# Slow damping of a fast reaction mode by the trapezoidal rule

## 1. Two states and one rate

Take a spatially uniform model of iron in boron-doped silicon, in which each iron atom is either paired with boron or free. Let $p$ and $f$ be the paired and free fractions, with $p+f=1$. Pairs dissociate at the rate $k_d\,p$ and form at the rate $k_a f$, where $k_a=KB$, $K$ is a capture coefficient and $B$ is the concentration of free boron. The temperature and $B$ are held fixed, so the equations are linear with constant coefficients:

$$\frac{d\mathbf u}{dt}=-A\mathbf u,\qquad \mathbf u=\begin{pmatrix}p\\ f\end{pmatrix},\qquad A=\begin{pmatrix}k_d&-k_a\\-k_d&k_a\end{pmatrix}.$$

For an anneal at 200 °C, assume $k_d$ = 2 s⁻¹, $K$ = 5 × 10⁻¹⁶ cm³/s and $B$ = 10¹⁵ cm⁻³, which give $k_a$ = 0.500 s⁻¹. All numbers below belong to this model. At $t=0$ all the iron is paired.

**Predict.** There are two unknowns. How many decaying modes are there, and what are their rates?

**Answer.** There is one. Each column of $A$ sums to zero, so $p+f$ is conserved and one eigenvalue vanishes. Its eigenvector is the equilibrium state. The other eigenvector is $(1,-1)^T$, which transfers iron between the two states, and its eigenvalue is the trace:

$$\lambda=k_d+k_a,\qquad p_{\rm eq}=\frac{k_a}{\lambda},\qquad f_{\rm eq}=\frac{k_d}{\lambda}.$$

The deviation $\delta=p-p_{\rm eq}$ starts at $\delta_0=f_{\rm eq}$ and obeys $d\delta/dt=-\lambda\delta$. Hence

$$p(t)=p_{\rm eq}+f_{\rm eq}\,e^{-\lambda t}.$$

Here $\lambda$ = 2.50 s⁻¹ and $p_{\rm eq}$ = 0.200.

## 2. One time step

Choose a constant step $h$, write $\mathbf u_n$ for the computed state at $t=nh$, and define $z=\lambda h$. We take $z$ = 50, which means $h$ = 20 s. With $I$ the unit matrix, the trapezoidal rule (TR) and backward Euler (BE) are

$$\text{TR:}\quad \left(I+\tfrac h2A\right)\mathbf u_{n+1}=\left(I-\tfrac h2A\right)\mathbf u_n,$$

$$\text{BE:}\quad (I+hA)\,\mathbf u_{n+1}=\mathbf u_n.$$

Adding the two rows of either equation shows that both schemes conserve $p+f$. Both also leave the equilibrium state unchanged.

**Predict.** In one step the continuous solution multiplies $\delta$ by $e^{-z}$ = 1.93 × 10⁻²². Does each scheme give a factor near zero?

**Answer.** On the vector $(1,-1)^T$ the matrix $hA$ acts as the number $z$. Each scheme therefore gives $\delta_{n+1}=R\,\delta_n$, with

$$R_{\rm TR}(z)=\frac{1-z/2}{1+z/2},\qquad R_{\rm BE}(z)=\frac1{1+z}.$$

Both magnitudes are below 1 for every $z>0$, so both schemes are stable. As $z\to\infty$, however, $R_{\rm BE}\to0$ while $R_{\rm TR}\to-1$. At our step $R_{\rm BE}$ = 0.0196 and $R_{\rm TR}$ = −0.923.

To see where the minus sign comes from, average two successive trapezoidal values:

$$\frac{\delta_n+\delta_{n+1}}2=\frac{\delta_n}{1+z/2}.$$

At large $z$ the rule drives this average toward zero. It does so by placing the new value almost as far from equilibrium as the old one, on the opposite side. This alternation, present for $z>2$, is called ringing.

## 3. The whole sequence

Repeating the step solves either scheme in closed form:

$$p_n=p_{\rm eq}+f_{\rm eq}R^{\,n},\qquad f_n=1-p_n.$$

The paired fraction takes these values:

| Step $n$ | Continuous | Trapezoidal | Backward Euler |
|---|---|---|---|
| 0 | 1 | 1 | 1 |
| 1 | 0.2000 | -0.5385 | 0.2157 |
| 2 | 0.2000 | 0.8817 | 0.2003 |
| 3 | 0.2000 | -0.4292 | 0.2000 |
| 10 | 0.2000 | 0.5593 | 0.2000 |
| 11 | 0.2000 | -0.1317 | 0.2000 |

**Predict.** The trapezoidal column contains negative fractions, although total iron is conserved. When do they stop?

**Answer.** For $z>2$ and odd $n$ we have $p_n=p_{\rm eq}-f_{\rm eq}|R_{\rm TR}|^n$, which is negative as long as $|R_{\rm TR}|^n>k_a/k_d$. With $|R_{\rm TR}|=(z-2)/(z+2)$, this condition becomes

$$n<\frac{\ln(k_d/k_a)}{\ln[(z+2)/(z-2)]}.$$

The right side is 17.3, so the last negative value occurs at step 17. Setting $n=1$ shows that, for $k_d>k_a$, avoiding negative values requires $z\le2\lambda/(k_d-k_a)$, which is 3.33 here. Backward Euler has $0<R_{\rm BE}<1$, so its $p_n$ stays between $p_{\rm eq}$ and 1 at any step size.

## 4. Counting the steps

We ask for $|\delta_n|\le e_0|\delta_0|$, where $0<e_0<1$, and write $L=\ln(1/e_0)$.

**Predict.** At large $z$, does the number of trapezoidal steps needed fall with $z$, level off, or grow?

**Answer.** It grows. Solving $|R|^n=e_0$ for a real number $n$ gives

$$n_{\rm TR}=\frac{L}{\ln[(z+2)/(z-2)]}\quad(z>2),\qquad n_{\rm BE}=\frac{L}{\ln(1+z)}.$$

The number of whole steps is the value rounded up. Now put $x=2/z<1$ and expand:

$$\ln\frac{1+x}{1-x}=2\left(x+\frac{x^3}3+\frac{x^5}5+\cdots\right).$$

The sum exceeds its first term $2x$ and is smaller than the geometric series $2x/(1-x^2)$. Taking reciprocals gives

$$\frac z4L\left(1-\frac4{z^2}\right)<n_{\rm TR}<\frac z4L.$$

The two bounds approach each other in ratio as $z$ grows, so

$$\boxed{\,n_{\rm TR}\simeq\frac z4\ln\frac1{e_0}\qquad(z\gg1).\,}$$

Keeping the cubic term of the series gives the next order, $n_{\rm TR}=L\,[\,z/4-1/(3z)+O(z^{-3})\,]$.

The trapezoidal count climbs with $z$ and soon merges with the line $(z/4)L$, while the backward Euler count keeps falling. The plot shows these real-valued counts for $z>2$ on logarithmic axes, with the target fixed at $e_0$ = 0.001. At our step, marked at $z$ = 50, the trapezoidal count is already about 49 times that of backward Euler.

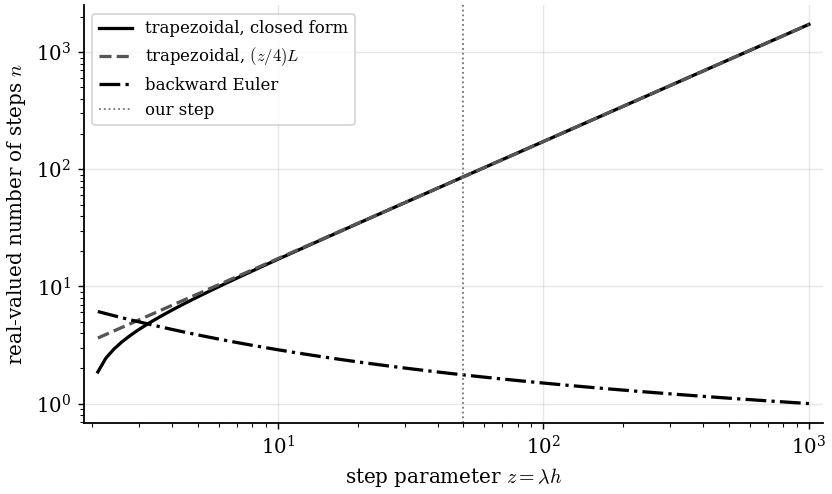

For $e_0$ = 0.001 the results are:

| Formula | Real-valued count | Whole steps |
|---|---|---|
| Trapezoidal, closed form | 86.30 | 87 |
| Trapezoidal, $(z/4)L$ | 86.35 | 87 |
| Backward Euler | 1.76 | 2 |

The large-$z$ formula exceeds the closed form by 0.046 of a step, and the correction $L/(3z)$ predicts 0.046.

The continuous solution reaches the target at $t=L/\lambda$, which is 2.76 s. The whole trapezoidal steps span 29 min of simulated time. In general the ratio of $n_{\rm TR}h$ to $L/\lambda$ is $z\,n_{\rm TR}/L\simeq z^2/4$, here 625.

## 5. From two states to the general statement

Let the deviation $\mathbf w$ of a larger system from a steady state obey $d\mathbf w/dt=-A\mathbf w$. Take $A$ to be constant and diagonalisable, with real eigenvalues $\lambda_j\ge0$, and keep $h$ constant.

**Predict.** Do the additional unknowns change the count for a given mode?

**Answer.** They do not. The matrices in both schemes are built from $I$ and $A$, so they share the eigenvectors of $A$. The coefficient of eigenvector $j$ is multiplied in each step by $R(z_j)$, with $z_j=\lambda_jh$. Every mode with $z_j>2$ thus follows the formulas of Section 4 with its own $z_j$. Two states are the fewest that can hold both a conserved total and a decaying mode, and they already give the general damping law.

Substitution in the trapezoidal factor also gives

$$R_{\rm TR}(z)=-R_{\rm TR}(4/z).$$

A fast mode therefore loses amplitude at the same pace as a slow mode with step parameter $4/z$. Since $|R_{\rm TR}|$ falls for $0<z<2$ and rises for $z>2$, our ringing mode decays more slowly in the computation than every mode with $z_j$ between 0.080 and 50.

## 6. Test yourself

Keep the same $e_0$, and predict each outcome before reading on.

**Both rate constants are made ten times larger at fixed $h$. Is the target reached sooner?**

No. Now $z$ = 500, and the trapezoidal rule needs 864 steps, about ten times as many. Backward Euler needs 2.

**The step is halved at the original rates. How long does the ringing last?**

The duration $n_{\rm TR}h\simeq\lambda h^2L/4$ falls to about a quarter. The closed form gives 44 whole steps, spanning 7.33 min.

**At the original step, the run begins with $m$ backward Euler steps and then switches to the trapezoidal rule. What remains of the ringing?**

After $n$ further steps the factors multiply:

$$\left|\frac{\delta_{m+n}}{\delta_0}\right|=\frac1{(1+z)^m}\left(\frac{z-2}{z+2}\right)^n.$$

With $m=1$, another 38 trapezoidal steps are needed. With $m=2$, the relative amplitude at the switch is 3.84 × 10⁻⁴, already below $e_0$. It stays below $e_0$ in all later steps because $|R_{\rm TR}|<1$.